## Separating diffusion from reaction in a fluorosilyl layer

**Problem.** Fluorine atoms diffuse into a model fluorosilyl layer, $0<x<L$, on silicon and are consumed at the rate $kC$ per volume, where $C$ is their concentration. Assume a steady state in a stationary layer, no flux into the silicon, and a uniform diffusivity $D=D_0e^{-\beta E_D}$ and rate constant $k=k_0e^{-\beta E_k}$, with $\beta=1/k_\mathrm{B}T$. The prefactors and activation energies depend on neither $T$ nor $L$. The surface concentration is held at an assumed $C_0=$ 10²⁰ cm⁻³.

The following uptakes, made up for the exercise, belong to the thicknesses $L_1=$ 1 nm and $2L_1$. They have independent relative standard errors $s=$ 1 %.

| $T$ (K) | $J_1$ at $L_1$ (cm⁻² s⁻¹) | $J_2$ at $2L_1$ (cm⁻² s⁻¹) |
|---|---|---|
| 300 | 8.63 × 10¹⁴ | 1.25 × 10¹⁵ |
| 340 | 2.82 × 10¹⁵ | 3.44 × 10¹⁵ |

Find $D$, $k$, their activation energies and the apparent activation energy of a thick layer, with errors.

**Uptake.** The equation $DC''=kC$ with $C(0)=C_0$ and $C'(L)=0$ gives

$$C=C_0\frac{\cosh[\phi(1-x/L)]}{\cosh\phi},\qquad \phi=L\sqrt{k/D},$$

$$J=-DC'(0)=C_0\sqrt{Dk}\,\tanh\phi .$$

Define $g=d\ln\tanh\phi/d\ln\phi=2\phi/\sinh2\phi$. At fixed $C_0$ and $L$ the apparent activation energy is

$$E_\mathrm{app}=-\frac{\partial\ln J}{\partial\beta}=\frac{E_D+E_k}{2}+g\,\frac{E_k-E_D}{2}.$$

In a thin layer ($\phi\to0$), $g\to1$ and $E_\mathrm{app}\to E_k$. In a thick layer ($\phi\to\infty$), $g\to0$ and $E_\mathrm{app}\to E_\infty=(E_D+E_k)/2$, which is half of $E_k$ when $E_D=0$.

**Inversion.** From here on, $\phi$ and $g$ refer to $L_1$. With $t=\tanh\phi$,

$$r=\frac{J_2}{J_1}=\frac{\tanh2\phi}{\tanh\phi}=\frac{2}{1+t^2}.$$

For $1<r<2$ the solution is unique: $t=\sqrt{2/r-1}$, $\phi=\operatorname{artanh}t$, and

$$k=\frac{J_1\phi}{C_0L_1t},\qquad D=\frac{J_1L_1}{C_0\phi t}.$$

Label the lower temperature $a$ and the higher $b$, and set $\Delta\beta=\beta_a-\beta_b$. Then $E_X=\ln(X_b/X_a)/\Delta\beta$ yields $E_k$, $E_D$ and $E_\infty$ for $X=k$, $D$ and $\sqrt{Dk}$.

**Errors.** To first order in the data errors, $\delta\ln t=-A\,\delta\ln r$ with $A=(1+t^2)/2t^2$, and $\delta\ln\phi=\delta\ln t/g$. Hence

$$\delta\ln X=(1-w_X)\,\delta\ln J_1+w_X\,\delta\ln J_2,$$

$$w_k=-A\left(\frac1g-1\right),\qquad w_D=A\left(\frac1g+1\right),\qquad w_{\sqrt{Dk}}=A.$$

Independent errors add in quadrature, so the relative error $\sigma_X$ of $X$ and the absolute error of $E_X$ are

$$\sigma_X=s\sqrt{(1-w_X)^2+w_X^2},\qquad \sigma(E_X)=\frac{\sqrt{\sigma_{X,a}^2+\sigma_{X,b}^2}}{\Delta\beta}.$$

As $\phi\to0$, $w_k\to-1/3$ while $w_D\simeq1/\phi^2$ diverges: thin layers determine $k$ and lose $D$. As $\phi\to\infty$, both $|w_k|$ and $w_D$ grow as $e^{2\phi}/4\phi$ while $A\to1$: thick layers determine the product $Dk$ and lose its factors. A common scale error in $C_0$ or in both thicknesses rescales $k$ and $D$ but cancels from the activation energies.

The error of $D$ passes through a minimum near $\phi=1$, and the data at 300 K and 340 K lie on either side of it. The figure shows $\sigma_D$, $\sigma_k$ and $\sigma_{\sqrt{Dk}}$ against $\phi$ for a fixed data error $s=$ 1 %. Toward thin layers only $\sigma_k$ stays small, while toward thick layers $\sigma_k$ and $\sigma_D$ rise together and $\sigma_{\sqrt{Dk}}$ falls to $s$.

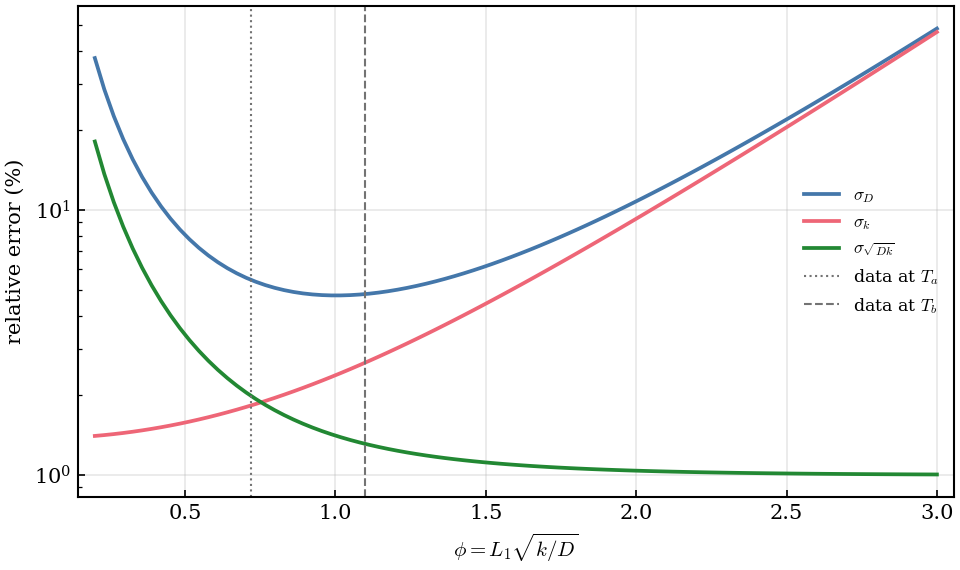

**Results.** The model's parameters are:

| $T$ (K) | $\phi$ | $k$ (s⁻¹) | $\sigma_k$ (%) | $D$ (cm² s⁻¹) | $\sigma_D$ (%) |
|---|---|---|---|---|---|
| 300 | 0.72 | 101 | 1.8 | 1.9 × 10⁻¹² | 5.5 |
| 340 | 1.10 | 387 | 2.7 | 3.2 × 10⁻¹² | 4.8 |

The activation energies are

- $E_k=$ 0.296 ± 0.007 eV,
- $E_D=$ 0.111 ± 0.016 eV,
- $E_\infty=$ 0.203 ± 0.005 eV.

The error of $E_\infty$ is the smallest of the three. The errors of $E_k$ and $E_D$ partly cancel in their mean, because $w_k<0$ and $w_D>1$ make them anticorrelated.

At 300 K the 1 nm layer has $g=$ 0.72 and $E_\mathrm{app}=$ 0.27 eV, between the two limits. A thick layer shows 0.69 times $E_k$, and doubling its apparent activation energy would overestimate $E_k$ by $E_D$.